# Point charge in an anisotropic dielectric: margin comments and an inverse problem

**Conventions.** SI units are used. The relative permittivity $\varepsilon$ is a constant, real, symmetric tensor with positive principal values $\varepsilon_1,\varepsilon_2,\varepsilon_3$. The medium fills all space, responds linearly, and holds one point charge $q$ at the origin. With $\phi\to0$ at infinity, the result under comment is

$$\phi(\mathbf r)=\frac{q}{4\pi\varepsilon_0\sqrt{\det\varepsilon}\,\sqrt{\mathbf r\cdot\varepsilon^{-1}\mathbf r}} .$$

## Comment 1. Where the determinant comes from

Gauss's law $\nabla\cdot\mathbf D=q\,\delta(\mathbf r)$ with $\mathbf D=-\varepsilon_0\varepsilon\nabla\phi$ reads, in principal axes,

$$-\varepsilon_0\sum_i\varepsilon_i\,\frac{\partial^2\phi}{\partial x_i^2}=q\,\delta(\mathbf r).$$

Set $x_i=\sqrt{\varepsilon_i}\,\xi_i$. The left side becomes $-\varepsilon_0\nabla_\xi^2\phi$. The delta function also changes, because its volume integral must stay 1:

$$\delta(\mathbf r)=\frac{\delta(\boldsymbol\xi)}{\sqrt{\varepsilon_1\varepsilon_2\varepsilon_3}} .$$

What remains is the vacuum problem for a charge $q/\sqrt{\det\varepsilon}$, with solution $\phi=q/(4\pi\varepsilon_0\sqrt{\det\varepsilon}\,|\boldsymbol\xi|)$. Since $|\boldsymbol\xi|^2=\sum_i x_i^2/\varepsilon_i=\mathbf r\cdot\varepsilon^{-1}\mathbf r$, the result follows. The equipotentials are ellipsoids with semi-axes proportional to $\sqrt{\varepsilon_i}$.

## Comment 2. "D is radial" does not mean "D is isotropic"

Taking the gradient gives

$$\mathbf E=\frac{q\,\varepsilon^{-1}\mathbf r}{4\pi\varepsilon_0\sqrt{\det\varepsilon}\,(\mathbf r\cdot\varepsilon^{-1}\mathbf r)^{3/2}},\qquad
\mathbf D=\frac{q\,\mathbf r}{4\pi\sqrt{\det\varepsilon}\,(\mathbf r\cdot\varepsilon^{-1}\mathbf r)^{3/2}} .$$

So $\mathbf D$ points along $\mathbf r$, but its size on a sphere depends on direction unless the three $\varepsilon_i$ are equal. Its flux is still $q$. For a uniaxial tensor $\mathrm{diag}(\varepsilon_a,\varepsilon_a,\varepsilon_c)$, let $\mu$ be the cosine of the angle to the $c$ axis. The flux divided by $q$ is

$$\frac{1}{2\varepsilon_a\sqrt{\varepsilon_c}}\int_{-1}^{1}\frac{d\mu}{\left[(1-\mu^2)/\varepsilon_a+\mu^2/\varepsilon_c\right]^{3/2}}
=\frac{1}{2\varepsilon_a\sqrt{\varepsilon_c}}\left[\frac{\varepsilon_a\,\mu}{\sqrt{(1-\mu^2)/\varepsilon_a+\mu^2/\varepsilon_c}}\right]_{-1}^{1}=1 .$$

## Comment 3. Which constant screens which axis

With $\rho$ the distance from the $c$ axis, the uniaxial potential is

$$\phi=\frac{q}{4\pi\varepsilon_0\sqrt{\varepsilon_a\varepsilon_c\,\rho^2+\varepsilon_a^2z^2}} .$$

In the basal plane, $z=0$, the screening constant is $\sqrt{\varepsilon_a\varepsilon_c}$. On the $c$ axis, $\rho=0$, it is $\varepsilon_a$: the permittivity along that line has dropped out. Hence, if $\varepsilon_a>\varepsilon_c$, the magnitude of the potential at a given distance is larger in the basal plane, along the directions of larger permittivity.

## Comment 4. What the potential cannot tell

Replace $q$ by $\lambda q$ and $\varepsilon$ by $\lambda\varepsilon$. Then $\det\varepsilon$ gains $\lambda^3$ and $\mathbf r\cdot\varepsilon^{-1}\mathbf r$ gains $\lambda^{-1}$. The denominator gains $\lambda$, and $\phi$ is unchanged. Potential readings, however many, can therefore fix at most the ratio $\varepsilon_a/\varepsilon_c$ and the quotients $q/\varepsilon_a$ and $q/\varepsilon_c$, but not $q$ itself. One further datum must set the scale.

## Comment 5. The inverse problem: a charged vacancy in tetragonal BaTiO₃

A vacancy of unknown charge $q=Ze$ sits in tetragonal BaTiO₃. The lattice constants are $a=$ 3.994 Å and $c=$ 4.034 Å (compiled values, 300 K, Wikipedia), used here as fixed numbers. A symmetric tensor unchanged by a quarter turn about $c$ has the form $\mathrm{diag}(\varepsilon_a,\varepsilon_a,\varepsilon_c)$.

The readings below were made for this exercise and rounded as data are. They represent a calculation with clamped ions, so that electrons alone screen. Each is the change of the macroscopic potential caused by the isolated vacancy, at $n$ lattice constants from it. The vacancy is modelled as a point charge in a linear continuum. The zero of potential is an unknown constant $\phi_0$, common to all readings.

| $n$ | along $a$, in V | along $c$, in V |
|---|---|---|
| 3 | 0.2894 | 0.2628 |
| 4 | 0.1822 | 0.1635 |
| 6 | 0.0762 | 0.0626 |
| 8 | 0.0223 | 0.0133 |

The readings have independent errors with standard deviation $\sigma=$ 0.0005 V, which includes rounding. The scale is set by the mean high-frequency dielectric constant, $\varepsilon_m=$ 5.75 (compiled value, He 2017, temperature not stated). It is read here as one third of the trace, $\varepsilon_m=(2\varepsilon_a+\varepsilon_c)/3$, with an assumed standard error $\sigma_m=$ 0.05 that is independent of the readings.

**Find** $Z$, $\varepsilon_a$ and $\varepsilon_c$, with their errors.

## Comment 6. The unknown zero harms the mean, not the difference

By Comment 3, with $u=1/n$, the model is

$$\phi_a=\phi_0+U_a u,\quad \phi_c=\phi_0+U_c u,\qquad
U_a=\frac{Ze}{4\pi\varepsilon_0\,a\sqrt{\varepsilon_a\varepsilon_c}},\quad U_c=\frac{Ze}{4\pi\varepsilon_0\,c\,\varepsilon_a}.$$

For each $n$ form $s=(\phi_a+\phi_c)/2$ and $d=\phi_a-\phi_c$. With $\bar U=(U_a+U_c)/2$ and $\Delta=U_a-U_c$, the identity $x^2+y^2=2\left(\frac{x+y}{2}\right)^2+\frac12(x-y)^2$ splits the sum of squared residuals:

$$S=2\sum(s-\phi_0-\bar U u)^2+\tfrac12\sum(d-\Delta u)^2 .$$

The two parts share no unknown, so each is minimised alone. With $\bar u$ and $\bar s$ the averages over the four values of $n$,

$$\bar U=\frac{\sum(u-\bar u)s}{\sum(u-\bar u)^2},\qquad \Delta=\frac{\sum u\,d}{\sum u^2},\qquad \phi_0=\bar s-\bar U\bar u .$$

The variance of $s$ is $\sigma^2/2$, that of $d$ is $2\sigma^2$, and their covariance vanishes. Therefore

$$\sigma_{\bar U}^2=\frac{\sigma^2}{2\sum(u-\bar u)^2},\qquad \sigma_\Delta^2=\frac{2\sigma^2}{\sum u^2},$$

with no covariance between $\bar U$ and $\Delta$. The offset cancels from $d$, so $\Delta$ needs no fitted intercept.

The data give $\bar U=$ 1.2400 ± 0.0022 V and $\Delta=$ 0.0780 ± 0.0015 V. Hence $U_a=\bar U+\Delta/2=$ 1.2791 V and $U_c=\bar U-\Delta/2=$ 1.2010 V. Both are positive, so the vacancy's charge is positive.

The minimum of $S/\sigma^2$ is 3.9. Its expectation for eight readings and three fitted constants is 5, so the residuals are no larger than the stated error leads one to expect.

The plot below shows the eight readings against $u=1/n$, together with the two lines given by the fitted $\phi_0$, $U_a$ and $U_c$. The lines meet at $u=0$, at the common offset $\phi_0=$ -0.1372 V, and their separation grows in proportion to $u$, with the steeper line along $a$.

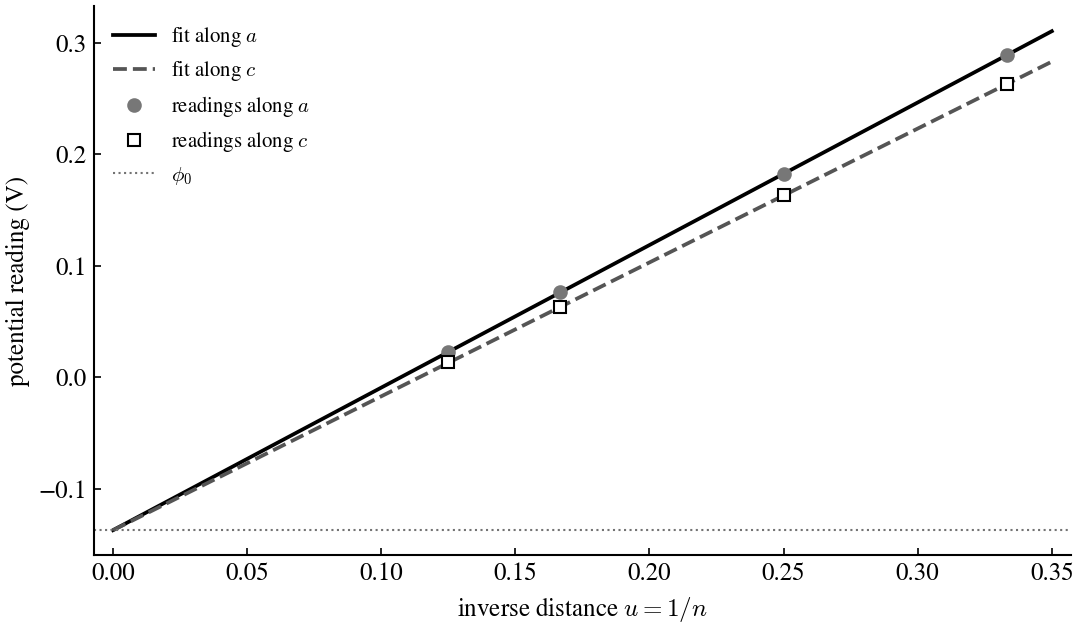

## Comment 7. From two slopes to three parameters

Dividing the slopes removes the charge:

$$\kappa\equiv\frac{\varepsilon_a}{\varepsilon_c}=\left(\frac{a\,U_a}{c\,U_c}\right)^2 .$$

The lattice constants belong in this ratio, because $n$ counts cells of different length on the two axes. The mean then sets the scale:

$$\varepsilon_c=\frac{3\varepsilon_m}{2\kappa+1},\qquad \varepsilon_a=\kappa\,\varepsilon_c,\qquad Z=\frac{4\pi\varepsilon_0\,c\,U_c\,\varepsilon_a}{e}.$$

## Comment 8. How the errors carry through

For small errors, write the relative change of any inferred quantity $f$ as

$$\frac{\delta f}{f}=\alpha\frac{\delta U_a}{U_a}+\beta\frac{\delta U_c}{U_c}+\gamma\frac{\delta\varepsilon_m}{\varepsilon_m}.$$

The errors of $U_a$ and $U_c$ are correlated, since both are fitted with the common unknown $\phi_0$. Inserting $\delta U_a=\delta\bar U+\delta\Delta/2$ and $\delta U_c=\delta\bar U-\delta\Delta/2$ leaves independent terms:

$$\left(\frac{\sigma_f}{f}\right)^2=\sigma_{\bar U}^2\left(\frac{\alpha}{U_a}+\frac{\beta}{U_c}\right)^2+\frac{\sigma_\Delta^2}{4}\left(\frac{\alpha}{U_a}-\frac{\beta}{U_c}\right)^2+\gamma^2\left(\frac{\sigma_m}{\varepsilon_m}\right)^2 .$$

The coefficients follow by differentiating the logarithms of the formulas in Comment 7. For instance, $\ln\varepsilon_a=\ln\kappa-\ln(2\kappa+1)+\ln(3\varepsilon_m)$ gives $\partial\ln\varepsilon_a/\partial\ln\kappa=1/(2\kappa+1)$, while $\delta\ln\kappa=2\,\delta\ln U_a-2\,\delta\ln U_c$. With $w=2/(2\kappa+1)$:

| $f$ | $\alpha$ | $\beta$ | $\gamma$ | value | standard error |
|---|---|---|---|---|---|
| $\kappa$ | $2$ | $-2$ | $0$ | 1.1118 | 0.0027 |
| $\varepsilon_a$ | $w$ | $-w$ | $1$ | 5.949 | 0.052 |
| $\varepsilon_c$ | $-2\kappa w$ | $2\kappa w$ | $1$ | 5.351 | 0.047 |
| $Z$ | $w$ | $1-w$ | $1$ | 2.002 | 0.018 |

These are the answers to the problem as posed. They describe the exercise's model, since the readings were made up. Of the variance of $Z$, 96 percent comes from $\varepsilon_m$. More precise potential readings would therefore improve $Z$ little.

## Comment 9. What an integer charge adds

Now add the premise that $Z$ is an integer. The value 2 lies within one standard error of the inferred $Z$. The neighbours 1 and 3 lie 56 and 56 standard errors away. The charge is then $+2e$, and the slopes give the tensor without $\varepsilon_m$:

$$\varepsilon_a'=\frac{2e}{4\pi\varepsilon_0\,c\,U_c},\qquad \varepsilon_c'=\frac{2e}{4\pi\varepsilon_0}\,\frac{c\,U_c}{a^2U_a^2}.$$

The coefficients $(\alpha,\beta,\gamma)$ are $(0,-1,0)$ for $\varepsilon_a'$ and $(-2,1,0)$ for $\varepsilon_c'$. The results are $\varepsilon_a'=$ 5.944 ± 0.012 and $\varepsilon_c'=$ 5.347 ± 0.013. Both errors are less than half of those in Comment 8.

The new mean, $(2\varepsilon_a'+\varepsilon_c')/3=$ 5.745, agrees with $\varepsilon_m$ within $\sigma_m$. This is no second confirmation. By the scaling of Comment 4 the new tensor is $2/Z$ times the old one, so its mean is $2\varepsilon_m/Z$, and the agreement restates that $Z$ is close to 2.

## Comment 10. How far E leans away from D

Let $\theta$ be the angle between $\mathbf r$ and the $c$ axis, and $\theta_E$ that between $\mathbf E$ and the $c$ axis. Comment 2 gives $\tan\theta_E=\tan\theta/\kappa$. Since $\kappa>1$ here, $\mathbf E$ leans towards $c$, by an angle $\psi=\theta-\theta_E$ with

$$\tan\psi=\frac{(\kappa-1)\tan\theta}{\kappa+\tan^2\theta},\qquad \tan\psi_{\max}=\frac{\kappa-1}{2\sqrt\kappa}\quad\text{at}\quad\tan\theta=\sqrt\kappa .$$

Differentiation gives $d\psi_{\max}/d\kappa=1/[\sqrt\kappa\,(\kappa+1)]$. The inferred $\kappa$ therefore predicts $\psi_{\max}=$ 3.03 ± 0.07 degrees. Neither the charge nor $\varepsilon_m$ enters this angle, because the charge cancels from $\kappa$ and $\varepsilon_m$ is not used to find it.